# How do I get the hyperfine coupling and the number of ¹³C nuclei from a spin that barely decays?

## Question

I model an electron in a graphene dot, coupled to spin-1/2 ¹³C nuclei, by

$$H=\epsilon S_z+\sum_k A_k\,\mathbf S\cdot\mathbf I_k,\qquad \epsilon=g\mu_B B .$$

At $t=0$ all nuclei point up and the electron points down. The flip probability $p(t)=\langle S_z\rangle+\tfrac12$ oscillates quickly, and the oscillation dies away around a small plateau. The spectrum of the oscillation is a narrow line. The readings below are made for the exercise, and their errors are independent standard deviations.

| Run | Quantity | Reading |
|---|---|---|
| zero field | plateau $p_0$ | 0.0083 ± 0.0004 |
| zero field | upper edge of the line, $f_0$ | (7.28 ± 0.02) MHz |
| in field | field $B$ | (10.00 ± 0.02) mT |
| in field | lower edge of the line, $f_B$ | (287.1 ± 0.1) MHz |
| in field | time $t_{1/2}$ at which the oscillation amplitude has halved | (13.0 ± 0.3) μs |
| in field | plateau $p_B$ | 5.2 × 10⁻⁶ ± 0.4 × 10⁻⁶ |

How do I get the total coupling $A=\sum_k A_k$, the number of nuclei in the dot and $g$, and with what errors? Why is the plateau so small, and can the slow decay of the oscillation be used as well?

## Answer

I take your Hamiltonian as the definition of the model: one orbital, isotropic coupling, no interaction among the nuclei, dimensionless spin operators and $\epsilon\ge0$. I assume a Gaussian electron density, so that

$$A_k=2b\,e^{-r_k^2/\ell^2},\qquad b>0 .$$

I take the nuclei to have uniform areal density with evenly spaced $r_k^2=(k-\tfrac12)\ell^2/N$, $k=1,2,\dots$, so that $N\gg1$ is the number of them within $r<\ell$. All inferred values are parameters of this model, and their errors are those propagated from the readings.

### 1. Reduction to one flip

Since $\mathbf S\cdot\mathbf I_k=S_zI_{kz}+\tfrac12(S_+I_{k-}+S_-I_{k+})$, the total spin along $z$ is conserved. The initial state $|0\rangle$ therefore evolves in the space spanned by itself and the states $|k\rangle$, in which the electron is up and nucleus $k$ is down. Put $x_k=A_k/2$ and measure energies from $\epsilon/2+A/4$, the energy of the state with all spins up. Then

$$\langle0|H|0\rangle=-\epsilon-\frac A2,\qquad \langle k|H|k'\rangle=-x_k\delta_{kk'},\qquad \langle k|H|0\rangle=x_k .$$

This is a Fano–Anderson model: one level coupled to a band, with couplings $A_k/2$. Eliminating the amplitudes of the $|k\rangle$ from $G(E)=\langle0|(E-H)^{-1}|0\rangle$ and using $A/2=\sum_kx_k$ gives, without approximation,

$$\frac1{G(E)}=E+\epsilon+\frac A2-\sum_k\frac{x_k^2}{E+x_k}=E+\epsilon+E\sum_k\frac{x_k}{E+x_k}.\tag{1}$$

The number of nuclei with $x_k>x$ is $N\ln(b/x)$, so their density is $N/x$ on $0<x<b$. I now replace sums by integrals. Since $x_k=b\,e^{-(k-1/2)/N}$, neighbouring levels are $x/N$ apart, so I use this continuum for times with

$$\tau\equiv bt/\hbar\ll N .$$

It gives $A=2Nb$, which makes the band width $b=A/2N$, and

$$\frac1{G(E)}=E+\epsilon+NE\ln\!\left(1+\frac bE\right).\tag{2}$$

### 2. The plateau and the line

The right side of (2) is positive for $E>0$, so there is no pole above the band. For a pole below it, write $E=-w$ and $\lambda=-\ln(1-b/w)$. The condition $1/G=0$ and the residue $Z$, which is the inverse slope of $1/G$, become

$$w=\frac b{1-e^{-\lambda}},\qquad \epsilon=w(1-N\lambda),\qquad \frac1Z=1+N\left(e^\lambda-1-\lambda\right).\tag{3}$$

As $\lambda$ rises from $0$ to $1/N$, $\epsilon$ falls monotonically from infinity to zero. Each $\epsilon\ge0$ thus has one bound state.

On the band, $E=-x+i0$, the logarithm in (2) equals $L-i\pi$ with $L=\ln[(b-x)/x]$. The spectral density $\rho=-\operatorname{Im}G/\pi$ is

$$\rho(x)=\frac{Nx}{(\epsilon-x-NxL)^2+\pi^2N^2x^2}.\tag{4}$$

The amplitude to remain in $|0\rangle$ is $Ze^{iwt/\hbar}+C(t)$, where

$$C(t)=\int_0^b\rho(x)\,e^{ixt/\hbar}\,dx,\qquad C(0)=1-Z .$$

Hence

$$p(t)=1-Z^2-|C|^2-2Z\operatorname{Re}\!\left[e^{-iwt/\hbar}C(t)\right].\tag{5}$$

Equation (5) identifies your observables:

- $C\to0$ by the Riemann–Lebesgue lemma, so the plateau is $1-Z^2$.
- The last term contains the frequencies $(w-x)/h$, so the line extends from $(w-b)/h$ to $w/h$.
- The amplitude of the oscillation, relative to its initial value, is $R=|C(t)|/(1-Z)$.

At zero field $\lambda$ equals $\lambda_0=1/N$, and (3) gives

$$Z_0=\frac{\lambda_0}{e^{\lambda_0}-1},\qquad p_0=1-Z_0^2=\frac1N-\frac5{12N^2}+\dots\tag{6}$$

A field lowers $\lambda$ and raises $Z$, so $p_0$ is the largest plateau for $\epsilon\ge0$. For $\epsilon\gg A$ one has $\lambda\simeq b/\epsilon$, and the plateau is $(A/2\epsilon)^2/N$.

The fraction of $\langle S_z\rangle$ lost at long times is twice the plateau, so it is at most of order $1/N$. The reason is visible in the matrix elements. Even at zero field the level lies about $A/2$ below the band, while the summed squared coupling is $\sum_kx_k^2=A^2/8N$. The weight mixed into the band, to leading order $\sum_kx_k^2/(A/2)^2$, is then $1/2N$.

### 3. How the oscillation decays

**Strong field.** Let $\epsilon/A\to\infty$ at fixed $\tau$. Then $\rho\to Nx/\epsilon^2$, and with $u=x/b$

$$R=2\left|\int_0^1u\,e^{iu\tau}du\right|=\frac2{\tau^2}\sqrt{\tau^2+2-2\cos\tau-2\tau\sin\tau}.\tag{7}$$

For $\tau\gg1$ this is $R\simeq2/\tau$. Differentiation gives

$$\frac{d(R^2)}{d\tau}=-\frac{16}{\tau^5}\left(\tau\cos\frac\tau2-2\sin\frac\tau2\right)^2\le0 ,$$

so $R$ passes through $1/2$ once. This happens at $\tau_{1/2}$ = 4.864, where the slope $d\ln R/d\ln\tau$ is −1.43.

**Zero field.** Equation (4) becomes

$$\rho(x)=\frac1{Nx\left[(L+1/N)^2+\pi^2\right]} .$$

For $\ln(b/x)\gg1$, the weight between $0$ and $x$ is therefore $1/[N\ln(b/x)]$ to leading order. At time $t$ the components with $x\ll\hbar/t$ are still in phase, and those with $x\gg\hbar/t$ average out. The crossover spans a range of order one in $\ln x$ and carries a weight of order $1/(N\ln^2\tau)$. With $1-Z_0\simeq1/2N$,

$$|C|\simeq\frac1{N\ln\tau},\qquad R\simeq\frac2{\ln\tau}\qquad(\ln\tau\gg1).\tag{8}$$

**A Gaussian in $d=1,2,3$ dimensions.** The number of nuclei with $x_k>x$ is now $N[\ln(b/x)]^{d/2}$. In strong field,

$$\rho\to\frac{d}{2}\,\frac{Nx}{\epsilon^2}\,[\ln(b/x)]^{d/2-1},$$

which behaves as $(b-x)^{d/2-1}$ at the end $x=b$. That end contributes $\tau^{-d/2}$ to the Fourier integral. The end $x=0$ contributes $\tau^{-2}$ times a power of $\ln\tau$, which falls faster.

At zero field and small $E>0$, the sum in (1) counts the nuclei with $x_k>E$, to leading logarithmic order. Thus $EG(E)\simeq1/(N[\ln(b/E)]^{d/2})$. To the same order $EG(E)$ counts the spectral weight at $x<E$, because the band enters it as $\int\rho(x)\,E\,dx/(E+x)$. Setting $E\sim\hbar/t$ as before, the two laws are

$$|C|\simeq\Gamma\!\left(1+\frac d2\right)\frac{Nb^2}{\epsilon^2}\,\tau^{-d/2}\quad\text{(strong field)},\qquad |C|\simeq\frac1{N(\ln\tau)^{d/2}}\quad\text{(zero field)}.$$

Your dot is the case $d=2$.

### 4. Inverting the readings

**The number of nuclei.** $Z_0$ decreases monotonically with $\lambda_0$, so (6) has one solution for the given $p_0$. It is $N=1/\lambda_0$ = 120.1.

**The coupling.** The upper edge at zero field is $hf_0=w$. By (3),

$$b=hf_0\left(1-e^{-\lambda_0}\right),\qquad A=2hf_0\,\frac{1-e^{-\lambda_0}}{\lambda_0}.\tag{9}$$

This gives $b$ = 0.250 neV and $A$ = 59.97 neV.

**The $g$ factor.** The lower edge in the field is $hf_B=w_B-b$. Equation (3) then reads

$$w_B=hf_B+b,\qquad \lambda_B=\ln\!\left(1+\frac b{hf_B}\right),\qquad \epsilon=w_B(1-N\lambda_B).\tag{10}$$

The result is $\epsilon/h$ = 279.9 MHz, and $g=\epsilon/\mu_BB$ = 2.000.

**A check.** The plateau in the field has not been used. With $Z_B$ from (3) at $\lambda_B$, the model predicts $1-Z_B^2$ = 5.3 × 10⁻⁶. This differs from the reading 5.2 × 10⁻⁶ by less than the reading's error.

### 5. How the errors carry through

I work to first order in the errors. From (6), $d\ln Z_0/d\ln\lambda_0=1-\lambda_0-Z_0$, so

$$\frac{\delta N}N=-\kappa\,\frac{\delta p_0}{p_0},\qquad \kappa=\frac{p_0}{2Z_0^2\,(Z_0+\lambda_0-1)} .$$

Since $d\ln(1-e^{-\lambda_0})/d\ln\lambda_0=Z_0$, equation (9) gives

$$\frac{\delta b}b=\frac{\delta f_0}{f_0}+Z_0\kappa\,\frac{\delta p_0}{p_0},\qquad \frac{\delta A}A=\frac{\delta f_0}{f_0}-(1-Z_0)\,\kappa\,\frac{\delta p_0}{p_0}.\tag{11}$$

Differentiating (10) gives

$$\delta\epsilon=\frac{h\,\delta f_B}{Z_B}-K\,\frac{\delta b}b-w_B\lambda_B\,\delta N,\qquad K=(N+N\lambda_B-1)\,b .$$

The errors $\delta b$ and $\delta N$ are correlated, so they must be expressed through the independent readings:

$$\frac{\delta g}g=\frac{hf_B}{Z_B\epsilon}\frac{\delta f_B}{f_B}-\frac K\epsilon\frac{\delta f_0}{f_0}+\frac{\kappa\,(Nw_B\lambda_B-Z_0K)}{\epsilon}\frac{\delta p_0}{p_0}-\frac{\delta B}B .$$

The table lists the coefficient of each relative reading error. Its last column adds the contributions in quadrature.

| Parameter | $p_0$ | $f_0$ | $f_B$ | $B$ | Relative error |
|---|---|---|---|---|---|
| $N$ | −1.003 | 0 | 0 | 0 | 4.8 % |
| $b$ | 0.9993 | 1 | 0 | 0 | 4.8 % |
| $A$ | −0.0042 | 1 | 0 | 0 | 0.28 % |
| $g$ | 3.2 × 10⁻⁴ | −0.026 | 1.026 | −1 | 0.20 % |

The plateau error moves $N$ and $b$ in opposite directions and cancels in $A=2Nb$, up to the factor $1-Z_0\simeq1/2N$ in (11). Treating $N$ and $b$ as independent would assign $A$ an error of 6.8 % instead of 0.28 %. The largest contribution to the error of $A$ comes from $f_0$, and the largest for $g$ comes from $B$.

### 6. Using the decay

The run in the field has $2\epsilon/A$ = 38.6. To check that the limit (7) applies, evaluate the full integral of (4) with the parameters of section 4. At $\tau_{1/2}$ it gives $R$ = 0.496. Through the slope found in section 3, this corresponds to a shift of the halving time by 0.6 %. That is smaller than the timing error of 2.3 %, so I use (7).

To turn the halving time into a band width, I read $\tau_{1/2}$ off the strong-field amplitude (7), which has no free parameter and is plotted against $\tau=bt/\hbar$ together with its long-time law $2/\tau$. The amplitude falls monotonically, in steps that wind around $2/\tau$. It crosses $R=1/2$ once, at $\tau_{1/2}$ = 4.864 on the steep part of the first step, where an amplitude error shifts the halving time only moderately.

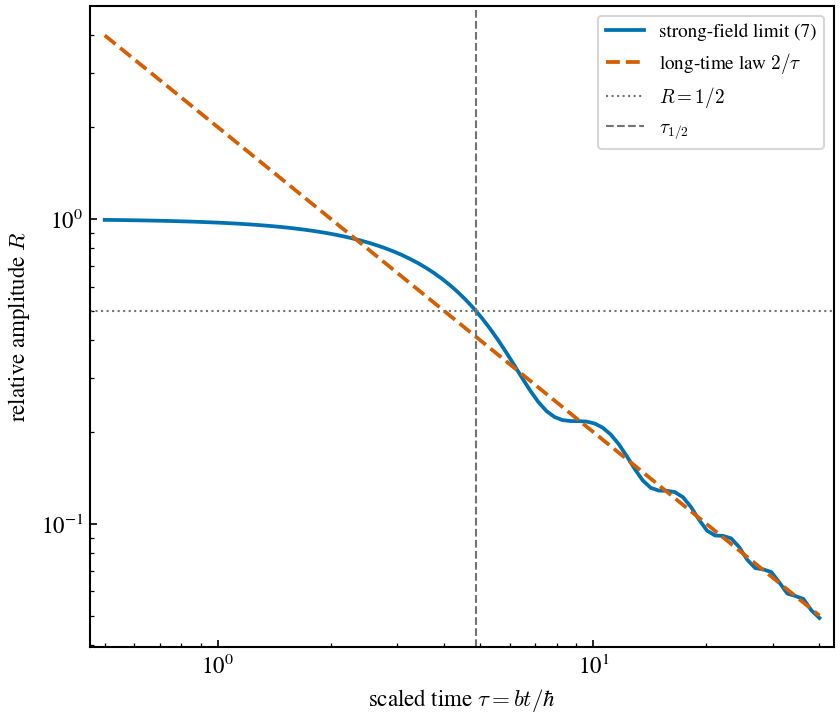

The halving time then fixes the band width directly, as $b=\hbar\tau_{1/2}/t_{1/2}$ = 0.246 neV. Inserting this in (9) gives a second estimate of the number of nuclei,

$$N'=-\frac1{\ln\!\left[1-\tau_{1/2}/(2\pi f_0t_{1/2})\right]},\qquad \frac{\delta N'}{N'}=\frac1{Z_0}\left(\frac{\delta t_{1/2}}{t_{1/2}}+\frac{\delta f_0}{f_0}\right),$$

with $Z_0$ evaluated at $N'$. This estimate uses a time and a frequency, so a wrong scale factor in the readout of $p$ does not affect it.

The result is $N'$ = 121.8 ± 2.8, against $N$ = 120.1 ± 5.8 from the plateau. The two share no reading and differ by 0.26 standard deviations of their difference, so I combine them with inverse-variance weights.

The zero-field tail is a worse-conditioned measure of $b$. At a known time, (8) gives

$$\frac{\delta b}b=-\ln\tau\;\frac{\delta R}R ,$$

so an amplitude error is magnified by $\ln\tau\gg1$. At the strong-field halving point the corresponding factor is 0.70 in magnitude.

### 7. Result

| Parameter | Inferred value |
|---|---|
| nuclei within $r<\ell$, weighted mean $\bar N$ | 121.4 ± 2.6 |
| total coupling $A$ | (59.97 ± 0.17) neV |
| $g$ | 2.000 ± 0.004 |

The values of $A$ and $g$ are those of section 4. Recomputing them with $\bar N$ moves each by less than a tenth of its error.

The radius $\ell$ enters (2) through $N=\pi\ell^2n$, where $n$ is the areal density of ¹³C, so the readings fix the product $n\ell^2$. For an assumed $n$ = 0.4 nm⁻², taken without error, $\delta\ell/\ell=\delta\bar N/2\bar N$ and the model dot has $\ell$ = (9.83 ± 0.10) nm.